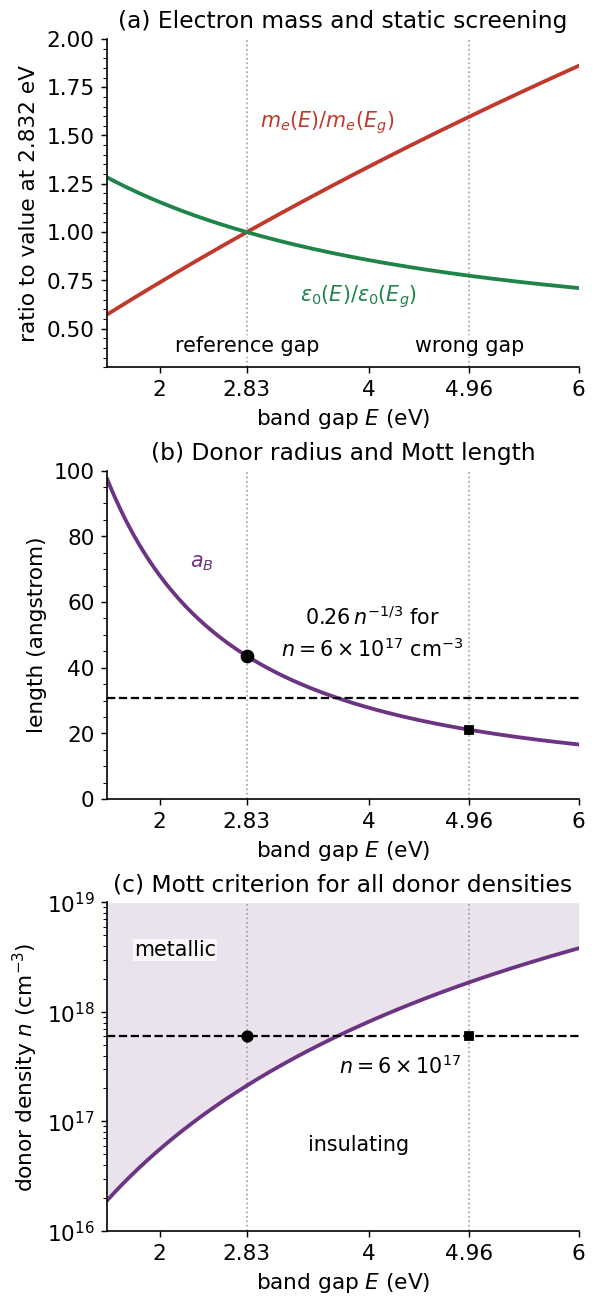

A semiconductor doped with donors conducts like a metal once the electrons bound to neighbouring donors overlap strongly enough. Whether they do depends on the size of each bound state, and that size depends on the band gap. The figure follows this chain for a model semiconductor with a direct gap of 2.83 eV, using k·p and effective-mass formulas. The second dotted line marks a wrong gap, of the size that a hybrid functional with far too much exact exchange can give.

**The ingredients.** Panel (a) shows what the gap $E$ does to two material properties. The conduction electron is light because its band is coupled to the valence bands; a wider gap weakens the effect of that coupling, and the mass $m_e$ rises. A wider gap also makes the electrons harder to polarize, so the static dielectric constant $\varepsilon_0$ falls. At the wrong gap, the red curve stands near 1.6 and the green one near 0.77.

**The size of the bound state.** A donor electron resembles hydrogen in a dielectric, with radius $a_B = a_0\,\varepsilon_0/m_e$, where $a_0$ is the hydrogen Bohr radius and $m_e$ is in free-electron masses. The two changes in (a) therefore work together: the radius shrinks by a factor of $0.77/1.6 \approx 0.48$. This is the drop from circle to square in (b). The dashed line is the Mott criterion, an approximate rule: at donor density $n$, the material is metallic if $a_B$ exceeds $0.26\,n^{-1/3}$. The circle and the square lie on opposite sides of it, so the same doping gets two different verdicts.

**The critical density.** Panel (c) asks the same question for every doping level. Solving the criterion for $n$ gives a boundary at $(0.26/a_B)^3$, and the cube magnifies the error: $(1/0.48)^3 \approx 9$. Read the height of the purple curve at each dotted line. Any doping between those two densities is metallic with the reference gap and insulating with the wrong one; the window spans almost a decade.

**Repairing the gap.** Suppose the conduction band of the faulty calculation is now shifted rigidly down until the gap is right. The shift leaves the band's curvature alone, so the mass remains 1.6 times too large. Grant the repair even the correct $\varepsilon_0$: the radius is then the height of the circle in (b) divided by 1.6, about 27 Å. Mark that height on the reference line and compare it with the dashed line. The gap is right, and the verdict is still the wrong one.

These curves keep the momentum coupling between the bands fixed as the gap varies. In a real calculation it would change too, and with it the exact mass error. The idea carries over: a gap error reaches the donors through the mass and the screening, so a repaired gap alone does not guarantee the right verdict.